Hydrogen pairing on dimers and the crossover of desorption order

A1. Premises and conventions

The surface is a (100) face of a diamond-structure semiconductor, fully covered by dimers. Each dimer carries two equivalent sites, and each site holds at most one hydrogen atom. The coverage θ is the number of hydrogen atoms per site, so a dimer carries 2θ atoms on average and 0 < θ < 1. The fractions of empty, singly occupied and doubly occupied dimers are v, w and x.

The derivation rests on five premises.

(a) Dimers do not interact with one another, and hydrogen is the sole adsorbate.

(b) Moving two hydrogen atoms from two singly occupied dimers onto one dimer, which leaves the other dimer empty, lowers the energy by e > 0. This e is the pairing energy, and it does not depend on temperature.

(c) The internal partition functions of the dimer states, electron spin included, cancel in that exchange. With q₀, q₁ and q₂ for an empty dimer, for one orientation of a singly occupied dimer and for a doubly occupied dimer, this means q₁² = q₀q₂.

(d) Hydrogen moves between dimers fast enough, compared with desorption, for the dimer populations to be in equilibrium at the instantaneous coverage.

(e) H₂ leaves from doubly occupied dimers, with a first-order rate constant k per such dimer. No other process removes hydrogen, and none supplies it during desorption.

The pairing factor is

g = exp(−e/k_BT), (1)

with k_B the Boltzmann constant and T the temperature. Since e > 0, 0 < g < 1.

By premise (e), the number of H₂ molecules leaving per dimer and unit time is

R = kx. (2)

The desorption order is the logarithmic slope of this rate at constant temperature:

n = (∂ ln R/∂ ln θ)_T = (θ/x)(∂x/∂θ)_T. (3)

The second form follows because k depends on temperature but not on coverage.

A2. Occupation of one dimer

Under premises (a) and (d), every dimer is in equilibrium with the same reservoir of hydrogen atoms. Let z be the statistical weight of one orientation of a singly occupied dimer relative to an empty one. It contains the chemical potential, the binding energy of a lone atom and the ratio q₁/q₀. There are two orientations, so the singly occupied state has total weight 2z.

Without pairing, the doubly occupied state would have weight z², by premise (c). The pairing energy multiplies this by exp(e/k_BT) = 1/g. The partition function of a dimer is therefore

Ξ = 1 + 2z + z²/g, (4)

and the three fractions are

v = 1/Ξ, w = 2z/Ξ, x = z²/(gΞ). (5)

The unknown weight z cancels from the combination

w²/(xv) = (4z²/Ξ²)/(z²/(gΞ²)) = 4g. (6)

Two conservation laws express v and w through θ and x. Counting atoms gives w + 2x = 2θ, and counting dimers gives v + w + x = 1. Hence

w = 2(θ − x), v = 1 − 2θ + x. (7)

Inserting (7) into (6) and dividing by 4 gives the pairing isotherm

(θ − x)² = g x(1 − 2θ + x). (8)

The factor 4 from the two orientations cancels against the square of the 2 in w. For g = 1 the equation is solved by x = θ², since then θ − x = θ(1 − θ) and 1 − 2θ + x = (1 − θ)². This is random occupation of the sites.

A3. Solution of the isotherm

Set u = θ − x, which by (7) is half the fraction of singly occupied dimers, and set p = θ(1 − θ). Then x = θ − u and v = 1 − θ − u, so

xv = (θ − u)(1 − θ − u) = p − u + u². (9)

Equation (8) becomes u² = g(p − u + u²), or

(1 − g)u² + gu − gp = 0. (10)

The product of the two roots is −gp/(1 − g), which is negative. One root is therefore positive and the other negative. As u is half of a population, the positive root applies:

u = g(S − 1)/[2(1 − g)], (11)

where

S = √[1 + 4θ(1 − θ)(1 − g)/g]. (12)

The definition (12) also gives p = g(S² − 1)/[4(1 − g)]. Dividing (11) by this expression yields u/p = 2/(S + 1), so

x = θ − 2θ(1 − θ)/(1 + S) = θ(S − 1 + 2θ)/(1 + S). (13)

For 0 < θ < 1 and 0 < g < 1, S exceeds 1. Equation (13) then gives x > 0. Random occupation would give u = p, whereas here u/p = 2/(S + 1) < 1. Pairing thus lowers the number of singly occupied dimers by the factor 2/(S + 1).

A4. Desorption order at any coverage

The slope of x follows from (10). Differentiation with respect to θ at constant g gives

[2(1 − g)u + g] ∂u/∂θ = g(1 − 2θ). (14)

By (11), the bracket equals g(S − 1) + g = gS. Therefore ∂u/∂θ = (1 − 2θ)/S, and since x = θ − u,

∂x/∂θ = 1 − (1 − 2θ)/S = (S − 1 + 2θ)/S. (15)

Equation (13) gives θ/x = (1 + S)/(S − 1 + 2θ). The product of this ratio and (15) is the order defined in (3):

n = (1 + S)/S = 1 + 1/S. (16)

Written out, the order is

n = 1 + 1/√[1 + 4θ(1 − θ)(1 − g)/g]. (17)

The order can also be expressed through the populations. From u = 2p/(1 + S) one has 1 + S = 2p/u and S = (2p − u)/u, so n = 2p/(2p − u). With 2p − u = 2θ − 2θ² − θ + x this becomes

n = 2θ(1 − θ)/(θ + x − 2θ²). (18)

Three properties follow from (17).

First, n tends to 2 as θ tends to 0 at fixed g, because S tends to 1.

Second, coverage enters through θ(1 − θ), so n has the same value at θ and at 1 − θ. The order therefore returns to 2 as the surface approaches full coverage. In that limit the empty sites are dilute, and adding hydrogen changes the number of doubly occupied dimers by filling singly occupied ones.

Third, θ(1 − θ) rises up to θ = 1/2 and falls beyond it, so n has its minimum there. At θ = 1/2, equation (12) gives S² = 1 + (1 − g)/g = 1/g, hence

n_min = 1 + √g. (19)

For 0 < g < 1 this minimum lies above 1, and it tends to 1 as g tends to 0.

A5. Low-coverage form

For θ ≪ 1 the fraction of empty dimers, 1 − 2θ + x, is close to 1, since 0 < x < θ. Replacing it by 1 in (8) gives

(θ − x)² = gx. (20)

Its solution with 0 < x < θ is

x = θ + g/2 − √(gθ + g²/4). (21)

The order follows directly from (20). Taking logarithms gives 2 ln(θ − x) = ln g + ln x, and differentiating at constant g gives

2(dθ − dx)/(θ − x) = dx/x. (22)

Collecting the terms in dx, with common denominator x(θ − x), gives

2dθ/(θ − x) = dx (θ + x)/[x(θ − x)]. (23)

Hence dx/dθ = 2x/(θ + x), and multiplication by θ/x yields

n = 2θ/(θ + x). (24)

If few atoms are paired, x ≪ θ and n is close to 2. If nearly all are paired, x is close to θ and n is close to 1.

To write (24) in terms of coverage alone, set S_L = √(1 + 4θ/g). Equation (21) then reads θ − x = g(S_L − 1)/2, while θ = g(S_L² − 1)/4. Therefore

θ + x = 2θ − (θ − x) = g(S_L − 1)S_L/2, (25)

and the quotient of 2θ = g(S_L − 1)(S_L + 1)/2 and this expression is

n = 1 + 1/√(1 + 4θ/g). (26)

The difference between the two radicands in (26) and (17) is

S_L² − S² = 4θ(θ/g + 1 − θ). (27)

The first part, 4θ²/g, is at most θS_L². The second part, 4θ(1 − θ), is at most 4θS_L², because S_L² ≥ 1. It follows that

0 ≤ (S_L² − S²)/S_L² ≤ 5θ. (28)

The low-coverage form of the order is thus justified by θ ≪ 1, whatever the ratio θ/g.

The limiting rates follow from (20). If θ ≪ g, then x = (θ − x)²/g ≤ θ²/g ≪ θ. The difference θ − x can be replaced by θ, and

R ≈ (k/g)θ² for θ ≪ g and θ ≪ 1. (29)

If g ≪ θ ≪ 1, then θ − x = √(gx) ≤ √(gθ) ≪ θ, so x approaches θ and

R ≈ kθ for g ≪ θ ≪ 1. (30)

The second-order rate constant is therefore k/g, and the first-order one is k.

A6. Location of the crossover

The midpoint of the order is defined by n = 3/2. In the low-coverage form (24), this requires θ + x = 4θ/3, hence x = θ/3. Equation (20) then gives 4θ²/9 = gθ/3, so

θ_m = 3g/4 for g ≪ 1. (31)

At the midpoint of the order, one third of the hydrogen atoms sit on doubly occupied dimers.

The coverage at which half of the atoms are paired is a different one. Setting x = θ/2 in (20) gives θ²/4 = gθ/2, so

θ_h = 2g for g ≪ 1, with n = 4/3. (32)

The two coverages differ by the factor 8/3. The order thus passes its midpoint before half of the hydrogen is paired.

Solving (26) for coverage gives the position of any order between 1 and 2:

θ = (g/4)[1/(n − 1)² − 1]. (33)

The order is 7/4 at θ = 7g/36 and 5/4 at θ = 15g/4. The middle half of the change in order therefore extends over a factor of 19.3 in coverage.

Both positions can be found without the low-coverage replacement. In (16), n = 3/2 means S = 2, and (12) gives

θ_m(1 − θ_m) = 3g/[4(1 − g)]. (34)

Its smaller solution is

θ_m = {1 − √[1 − 3g/(1 − g)]}/2, (35)

and the larger solution is 1 − θ_m. Real solutions require 3g ≤ 1 − g, that is g ≤ 1/4. This agrees with (19), since n_min ≤ 3/2 requires √g ≤ 1/2. For g > 1/4 the order stays above 3/2 at every coverage.

For half pairing, x = θ/2 in (8) gives θ/2 = g(1 − 3θ/2), hence

θ_h = 2g/(1 + 3g). (36)

With 1 − θ_h = (1 + g)/(1 + 3g), equation (12) becomes

S² = [(1 + 3g)² + 8(1 − g²)]/(1 + 3g)² = [(3 + g)/(1 + 3g)]², (37)

so the order at half pairing is

n = 1 + (1 + 3g)/(3 + g) = 4(1 + g)/(3 + g). (38)

For g → 0, equations (35), (36) and (38) reduce to the results in (31) and (32).

A7. Apparent activation energy

The pairing equilibrium also changes the temperature dependence of the rate. Let k = ν exp(−E/k_BT), with ν and E independent of temperature, and let β = 1/k_BT. The apparent activation energy at constant coverage is E_app = −(∂ ln R/∂β)_θ.

At constant θ, the logarithm of (8) gives

−2dx/u = d ln g + dx/x + dx/v. (39)

Solving for the change in x,

(∂ ln x/∂ ln g)_θ = −uv/(uv + 2xv + xu). (40)

The denominator can be regrouped as v(u + x) + x(u + v). Since u + x = θ and u + v = 1 − θ, it equals θv + x(1 − θ) = θ + x − 2θ². From (18), n − 1 = u/(θ + x − 2θ²), so

(∂ ln x/∂ ln g)_θ = −(n − 1)v. (41)

Equation (1) gives d ln g/dβ = −e, hence (∂ ln x/∂β)_θ = (n − 1)ve and

E_app = E − (n − 1)(1 − 2θ + x)e. (42)

In the dilute second-order limit, n = 2 and v = 1, so E_app = E − e. In the range g ≪ θ ≪ 1, n approaches 1 and E_app approaches E. For θ ≪ 1, v is close to 1, so E_app rises from E − e to E as the order falls from 2 towards 1.

A8. Isothermal decay at low coverage

A dimer carries 2θ atoms on average, and each desorbing molecule removes two. Thus 2dθ/dt = −2kx, or

dθ/dt = −kx. (43)

Let s = √x. The positive root of (20) gives θ = s² + s√g, so (43) becomes

(2s + √g) ds/dt = −ks². (44)

Division by s² and integration from s₀ at time 0 to s at time t give

kt = 2 ln(s₀/s) + √g(1/s − 1/s₀). (45)

The logarithm is the first-order part, and the reciprocal term is the second-order part. Their relative sizes follow from the inequalities 1 − 1/y ≤ ln y ≤ y − 1 for y ≥ 1, applied with y = s₀/s.

The upper inequality shows that the logarithmic term is at most 2s₀/√g times the reciprocal term. For s₀ ≪ √g the reciprocal term therefore dominates. In this range θ ≈ s√g, and (45) becomes kt ≈ g(1/θ − 1/θ₀), where θ₀ is the initial coverage.

The lower inequality shows that the reciprocal term is at most √g/(2s) times the logarithmic term. As long as s ≫ √g, the logarithmic term dominates and kt ≈ ln(x₀/x), with x₀ = s₀². Since θ = x(1 + √g/s), the coverage then follows the same exponential decay.

A9. Numerical illustration: hydrogen on Ge(100)

Consider a model of hydrogen on Ge(100) at 550 K that satisfies premises (a) to (e), with an assumed pairing energy e = 0.2 eV. This pairing is weaker than that of a comparison model with an assumed e = 0.3 eV at the same temperature. The results belong to these models.

The thermal energy is k_BT = 47.4 meV, and (1) gives g = 0.0147. Since g is below 1/4, the order crosses 3/2.

At θ = 0.01, equation (12) gives S = 1.91. Equation (13) then gives x = 0.00320, and (16) gives n = 1.52. The low-coverage form (26) gives n = 1.52. The reduction of the apparent activation energy, E − E_app, is 103 meV from (42).

The same formulas at four coverages give:

θ = 0.001: paired share x/θ = 0.0602; n = 1.89; E − E_app = 177 meV
θ = 0.01: paired share x/θ = 0.320; n = 1.52; E − E_app = 103 meV
θ = 0.1: paired share x/θ = 0.701; n = 1.20; E − E_app = 34.7 meV
θ = 0.5: paired share x/θ = 0.892; n = 1.12; E − E_app = 10.8 meV

The last coverage is the minimum of the order, where (19) applies.

Equation (35) places the midpoint n = 3/2 at θ_m = 0.0113, compared with 3g/4 = 0.0110 from the low-coverage form. The order passes 3/2 again at 1 − θ_m = 0.9887. Half of the hydrogen is paired at θ_h = 0.0282, where (38) gives n = 1.35.

In the comparison model with stronger pairing, g = 0.00178 and the midpoint lies at θ_m = 0.00134. The weaker pairing moves the lower crossover up in coverage by a factor of 8.44 and raises the minimum order from 1.04 to 1.12.

Coverage θ runs on a logarithmic scale up to 1/2 in the plot of the order n from (17), drawn for e = 0.2 eV and e = 0.3 eV at a fixed temperature of 550 K. Both curves fall from near 2 to their minimum at θ = 1/2, and the one for stronger pairing crosses n = 3/2 at the lower coverage.

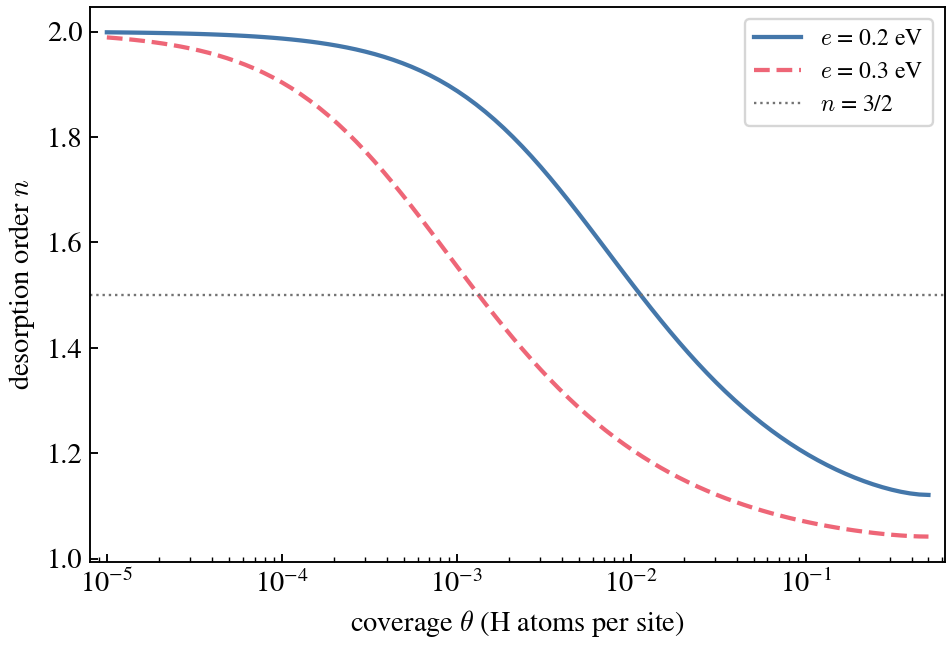

